\section{Lattice and scaling variables}

Three plane waves of equal polar angle $\theta$ and azimuths $2\pi/3$ apart interfere in a medium of refractive index $n$. The field is treated as a scalar, the beams are mutually coherent, and intensity means $|E|^2$. With $\lambda$ the vacuum wavelength, the transverse wavevectors are $q\,\hat{\mathbf e}_j$, where
\begin{equation}
q=\frac{2\pi n\sin\theta}{\lambda},\qquad
\hat{\mathbf e}_1+\hat{\mathbf e}_2+\hat{\mathbf e}_3=0,\qquad
\hat{\mathbf e}_i\cdot\hat{\mathbf e}_j=-\tfrac12\quad(i\neq j).
\end{equation}
All three waves carry the same factor $\exp(2\pi i n z\cos\theta/\lambda)$. It drops out of $|E|^2$, so the intensity does not depend on $z$ where the beams overlap.

Dimensional analysis now fixes the form of the result. The one length left in the problem is $1/q$, and the intensity is proportional to the single-beam intensity $I_1$. Hence
\begin{equation}
\frac{I}{I_1}=F(q\mathbf r),\qquad a=\frac{C}{q},
\end{equation}
with $a$ the distance between neighbouring maxima and $C$ a pure number. To find $C$, take beam 3 as the phase reference and define
\begin{equation}
\alpha=q(\hat{\mathbf e}_1-\hat{\mathbf e}_3)\cdot\mathbf r,\qquad
\beta=q(\hat{\mathbf e}_2-\hat{\mathbf e}_3)\cdot\mathbf r .
\end{equation}
For equal amplitudes and phases,
\begin{equation}
\frac{I}{I_1}=|1+e^{i\alpha}+e^{i\beta}|^2
=3+2\cos\alpha+2\cos\beta+2\cos(\alpha-\beta).
\label{eq:I}
\end{equation}
A displacement $a\hat{\mathbf e}_1$ changes $\alpha$ by $3qa/2$ and leaves $\beta$ unchanged; $a\hat{\mathbf e}_2$ does the converse. Both are lattice vectors when $3qa/2=2\pi$. They have equal length and enclose $2\pi/3$, so they generate a hexagonal lattice with
\begin{equation}
a=\frac{4\pi}{3q}=\frac{2\lambda}{3n\sin\theta}.
\label{eq:a}
\end{equation}
The maximum, $I=9I_1$, occurs where all phases agree. The minimum is zero, reached where the three unit phasors close a triangle: $\alpha=-\beta=\pm2\pi/3$. Each cell holds one maximum and two zeros. A zero lies $a/\sqrt3$ from its nearest maxima.

\section{Angle and grating period}

Equation~\eqref{eq:a} has two limits. For small $\theta$, and for $\theta=\pi/2-\eta$ with small $\eta$,
\begin{equation}
a=\frac{2\lambda}{3n\theta}\left(1+\frac{\theta^2}{6}+\dots\right),\qquad
a=\frac{2\lambda}{3n}\left(1+\frac{\eta^2}{2}+\dots\right).
\end{equation}
The leading terms meet at $\theta=1$ rad, which marks the crossover between inverse-angle scaling and the wavelength floor. At that angle the full formula gives 1.19 times the floor. A common angular error gives $\delta a/a=-\cot\theta\,\delta\theta$. This tends to $-\delta\theta/\theta$ at small angle and to $-\eta\,\delta\theta$ near grazing propagation; its coefficient has unit magnitude at $\theta=\pi/4$.

Now let three linear gratings of period $p$ on one mask produce the beams. The mask is illuminated at normal incidence, and the first order directed towards the common axis is used from each grating. Then $q=2\pi/p$, and
\begin{equation}
n\sin\theta=\frac{\lambda}{p},\qquad a=\frac{2p}{3}.
\label{eq:grating}
\end{equation}
At fixed grating period the lattice constant contains neither wavelength nor index. At fixed angle it is proportional to $\lambda/n$. The difference arises because a grating fixes the transverse wavevector and lets the angle follow the wavelength. A relative period error common to all gratings passes unchanged into $a$.

Take vacuum, $n=1$, a wavelength of 13.5 nm and an assumed grating period of 60 nm. Equation~\eqref{eq:grating} gives $\theta=13.0^\circ$ and $a=40.00$ nm. The leading small-angle term alone gives 39.66 nm. The first correction raises it by the fraction 0.00858. The floor at this wavelength is 9 nm, approached as $p$ falls to $\lambda$. For $p<\lambda$ the first order is evanescent and the three propagating beams are absent.

\section{Beam phase and grating placement}

Give beam $j$ an extra phase $\delta_j$. The vector
\begin{equation}
\mathbf t=-\frac{2}{3q}\sum_{j=1}^{3}\delta_j\hat{\mathbf e}_j
\label{eq:shift}
\end{equation}
satisfies $-q\hat{\mathbf e}_j\cdot\mathbf t=\delta_j-(\delta_1+\delta_2+\delta_3)/3$. The subtracted mean is a common phase and cancels in the intensity. The pattern is therefore $I(\mathbf r-\mathbf t)$: beam phases translate it without changing its shape.

If one grating is displaced by $s$ along its $\hat{\mathbf e}_j$, its first-order phase changes by $-2\pi s/p$. Equation~\eqref{eq:shift} then gives a pattern displacement $2s/3$ along the same direction. This linear law can be read in two regimes:
\begin{equation}
d_{\rm nearest}=
\begin{cases}
2s/3, & 0\le s\le p/2,\\
2(p-s)/3, & p/2\le s\le p.
\end{cases}
\end{equation}
Here $d_{\rm nearest}$ is the distance from a displaced maximum to the nearest site of the original lattice. The crossover is $s=p/2$, where the distance is $a/2$. At $s=p$ the pattern has moved by one lattice constant and coincides with the original. For an assumed placement error of 3 nm in one grating, the lattice moves by 2 nm.

\section{Unequal diffraction efficiencies}

Let beams 1 and 2 keep unit amplitude, and let beam 3 have relative amplitude $\gamma>0$. Its relative efficiency is $\gamma^2$. The lattice vectors are unchanged, while
\begin{equation}
\frac{I}{I_1}=|\gamma+e^{i\alpha}+e^{i\beta}|^2 .
\end{equation}
The maximum is $(2+\gamma)^2$. A zero requires phasors of lengths $1$, $1$ and $\gamma$ to close a triangle, possible for $\gamma\le2$. Beyond that value the minimum is $(\gamma-2)^2$.

The zeros obey $\beta=-\alpha$ and $\cos\alpha=-\gamma/2$. Converting phase to distance with the lattice vectors gives the separation of the pair that approaches as $\gamma$ increases:
\begin{equation}
d_0=\frac{\sqrt3\,a}{\pi}\arccos\frac{\gamma}{2},\qquad 0<\gamma\le2.
\label{eq:zeros}
\end{equation}
Its limits and its expansion about equal beams are
\begin{align}
d_0&=\frac{\sqrt3a}{2}-\frac{\sqrt3a}{2\pi}\gamma+\dots &&(\gamma\to0),\\
d_0&=\frac{a}{\sqrt3}-\frac{a}{\pi}(\gamma-1)+\dots &&(\gamma\to1),\\
d_0&=\frac{\sqrt3a}{\pi}\sqrt{2-\gamma}\left(1+\frac{2-\gamma}{24}+\dots\right)&&(\gamma\to2^-).
\end{align}
The zeros merge with a square-root law at $\gamma=2$.

The line $\alpha=\beta$ is a bright fringe of beams 1 and 2. Along it the intensity runs between $(2-\gamma)^2$ and $(2+\gamma)^2$, so its contrast is
\begin{equation}
K=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}=\frac{4\gamma}{4+\gamma^2}.
\end{equation}
For weak and strong third beams,
\begin{equation}
K=\gamma\left(1-\frac{\gamma^2}{4}+\dots\right),\qquad
K=\frac4\gamma\left(1-\frac4{\gamma^2}+\dots\right).
\end{equation}
The leading terms cross at $\gamma=2$, where $K=1$. In the weak limit the pattern becomes two-beam fringes of period $\sqrt3a/2$ with modulation of order $\gamma$. In the strong limit it becomes $\gamma^2+2\gamma(\cos\alpha+\cos\beta)$ to the first two orders. For $\gamma\ge2$, the minimum along the bright line equals the minimum of the whole pattern, so $K$ is also the contrast of the whole pattern.

\section{Exposure threshold and feature shape}

Use a sharp-threshold resist model without blur. Let $\tau$ be the threshold dose divided by the dose that one of the equal beams would deliver alone. The resist boundary follows $I/I_1=\tau$, with $0<\tau<9$. More exposure lowers $\tau$.

\subsection{The crossover at one single-beam dose}

Equation~\eqref{eq:I} factors as
\begin{equation}
\frac{I}{I_1}-1=8\cos\frac\alpha2\cos\frac\beta2\cos\frac{\alpha-\beta}{2}.
\label{eq:factor}
\end{equation}
The contour $\tau=1$ consists of three families of straight lines. In the cell $-\pi<\alpha,\beta<\pi$, the first two cosines are positive. The region below threshold is therefore $|\alpha-\beta|>\pi$. It consists of two triangles with total area $\pi^2$ in a phase cell of area $4\pi^2$. The map from phase to position is linear and preserves area fractions, so one quarter of the wafer area is below threshold and three quarters is above it.

In position space these triangles are equilateral, have edge $a/2$, and contain one zero each. The regions above unit intensity are hexagons with one maximum each. For $\tau<1$, underexposed regions are confined to the triangles. For $\tau>1$, exposed regions are confined to the hexagons. Thus $\tau=1$ separates dark spots on a honeycomb from bright spots on the hexagonal lattice.

\subsection{Bright spots near the peak}

Let $\rho$ be the distance from a maximum and $x=q\rho$. Expanding equation~\eqref{eq:I} and summing over the three directions gives
\begin{equation}
\frac{I}{I_1}=9-\frac92x^2+\frac{27}{32}x^4+O(x^6).
\end{equation}
Both displayed corrections are independent of direction. With $\epsilon=9-\tau$, inversion gives
\begin{equation}
\rho_{\rm b}=\frac1q\sqrt{\frac{2\epsilon}{9}}
\left(1+\frac{\epsilon}{48}+\dots\right).
\label{eq:bright}
\end{equation}
At leading order the relative radius change per relative dose change is $\tau/[2(9-\tau)]$. It diverges as the threshold approaches the peak.

For an assumed $\tau=7$, the full contour of the grating example has a diameter of 13.3 nm along $\hat{\mathbf e}_1$. Equation~\eqref{eq:bright} with its correction gives 13.3 nm. The leading dose sensitivity is 1.75.

The plot below shows the bright-spot diameter along $\hat{\mathbf e}_1$ against the threshold for equal beams and a grating period of 60 nm, together with equation~\eqref{eq:bright} with and without its correction. The three curves merge near the peak, $\tau=9$, and separate as the threshold falls. At $\tau=1$ the full diameter reaches the lattice constant, 40 nm, so neighbouring spots touch, while the corrected expansion gives only 29.7 nm.

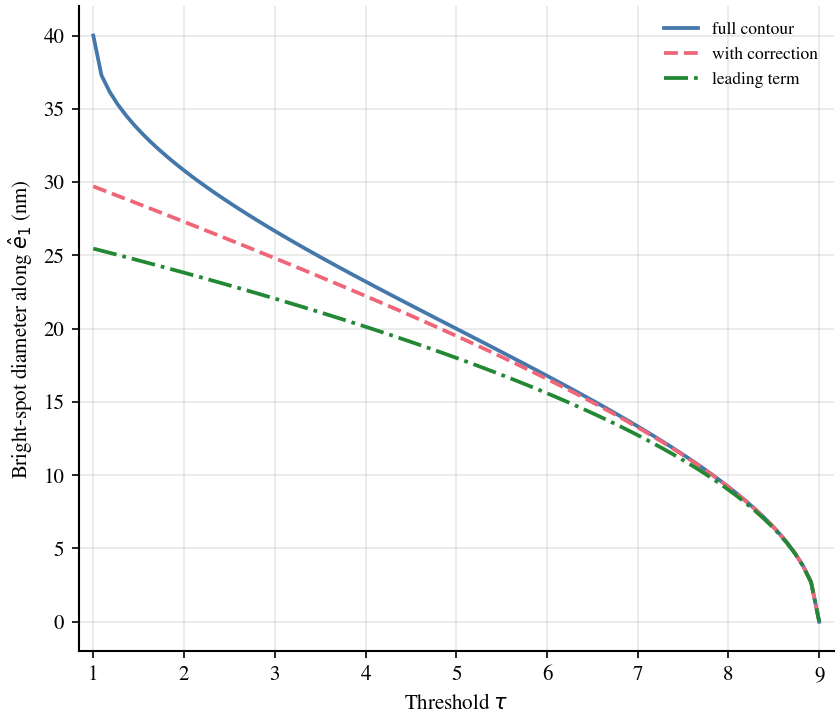

\subsection{Dark spots near a zero}

Let $x=q\rho$ now be measured from a zero, and let $\psi$ be the angle from the direction of a nearest maximum. Then
\begin{equation}
\frac{I}{I_1}=\frac94x^2\left(1+\frac{x}{2}\cos3\psi+O(x^2)\right).
\end{equation}
The boundary for small $\tau$ is
\begin{equation}
\rho_{\rm d}=\frac{2\sqrt\tau}{3q}
\left(1-\frac{\sqrt\tau}{6}\cos3\psi+O(\tau)\right).
\label{eq:dark}
\end{equation}
The leading shape is a circle. The first correction is threefold and extends the spot away from the nearest maxima, towards the corners of the triangle found at $\tau=1$. At leading order the radius scales as the inverse square root of dose.

For an assumed $\tau=0.1$, the leading diameter is 4.03 nm. The threefold correction changes the radius by a fraction of amplitude 0.0527.

\subsection{Efficiency imbalance at the crossover}

If beam 3 is weaker than the other two, a range of thresholds that give stripes opens around $\tau=1$. For $\gamma<1$, every point on the bright line $\alpha=\beta$ has intensity at least $(2-\gamma)^2$. Every point on the neighbouring line $\alpha-\beta=\pi$ has intensity $\gamma^2$. Hence exposed stripes separated by unexposed lines occur for
\begin{equation}
\gamma^2<\tau<(2-\gamma)^2,\qquad
\Delta\tau=4(1-\gamma).
\end{equation}
If one grating has an assumed relative efficiency of 0.9, the stripe window extends from $\tau=0.900$ to $\tau=1.11$. Equation~\eqref{eq:zeros} gives a zero separation of 23.7 nm, compared with 23.1 nm for equal beams.

\section{Overlap distance, depth and bandwidth}

Place the grating centres at distance $L$ from the axis, at $-L\hat{\mathbf e}_j$. Each beam is represented by the geometric projection of its grating, which has radial width $w$. Other diffraction orders are taken to miss the pattern. In vacuum the beam centres meet at
\begin{equation}
z_0=L\cot\theta=L\sqrt{\frac{p^2}{\lambda^2}-1}.
\end{equation}
For long periods, and for $p=\lambda(1+u)$ with small positive $u$,
\begin{equation}
z_0=\frac{Lp}{\lambda}\left(1-\frac{\lambda^2}{2p^2}+\dots\right),\qquad
z_0=L\sqrt{2u}\left(1+\frac u4+\dots\right).
\end{equation}
The condition $z_0=L$ lies at $p=\sqrt2\,\lambda$. It separates distances longer than the grating offset from shorter ones.

On the axis, a beam is present when $|z\tan\theta-L|<w/2$. The axial overlap length is therefore $w\cot\theta$. It scales as $w/\theta$ at small angle and as $w\eta$ near grazing propagation. With an assumed offset of 1 mm and an assumed width of 0.05 mm, the gratings give $z_0=4.33$ mm and an axial overlap of 0.217 mm.

The wavelength changes the overlap even though it leaves $a$ fixed. At the plane $z_0$, a small relative wavelength change $\delta\lambda/\lambda$ moves each projected beam radially by
\begin{equation}
\Delta=\frac{L}{\cos^2\theta}\frac{\delta\lambda}{\lambda}.
\end{equation}
For a flat spectrum of full relative width $b$, centred on $\lambda$, the whole band reaches the axis up to the first-order limit
\begin{equation}
b_{\rm c}=\frac wL\cos^2\theta .
\end{equation}
Let the three gratings have equal complex efficiencies at each wavelength. By symmetry, the three beams of one wavelength enter or leave the axis together. Their phases from grating placement are independent of wavelength, so every contributing wavelength forms the same lattice at the same position. For a fixed total spectral power and a wavelength-independent efficiency, the axial dose is constant for $b<b_{\rm c}$ and scales as $b_{\rm c}/b$ for $b>b_{\rm c}$, to first order in bandwidth.

For an assumed $b=0.02$, the projected beam centres spread over 0.0211 mm. The crossover is $b_{\rm c}=0.0475$. The assumed band lies below it, so the axis receives the whole band.

\section{Map of the crossovers}

\begin{center}
\begin{tabular}{llll}
Parameter & Lower regime & Crossover & Upper regime\\ \hline
$\theta$ & $a\propto1/\theta$ & $1$ rad & $a\to2\lambda/(3n)$\\
$s/p$ & distance $2s/3$ & $1/2$ & distance $2(p-s)/3$\\
$\gamma$ & zeros present & $2$ & minimum $(\gamma-2)^2$\\
$\tau$ & dark spots & $1$ & bright spots\\
$b/b_{\rm c}$ & constant axial dose & $1$ & axial dose $\propto1/b$
\end{tabular}
\end{center}

The row for $\tau$ assumes equal beam amplitudes. For a required lattice constant, $p=3a/2$ sets the grating period. The wavelength then sets the beam angle and, for a given $L$, the wafer distance, while $\tau$ selects the feature type and size. At fixed $L$ and $w$, reducing $p$ towards $\lambda$ reduces $a$, the overlap length and $b_{\rm c}$ together.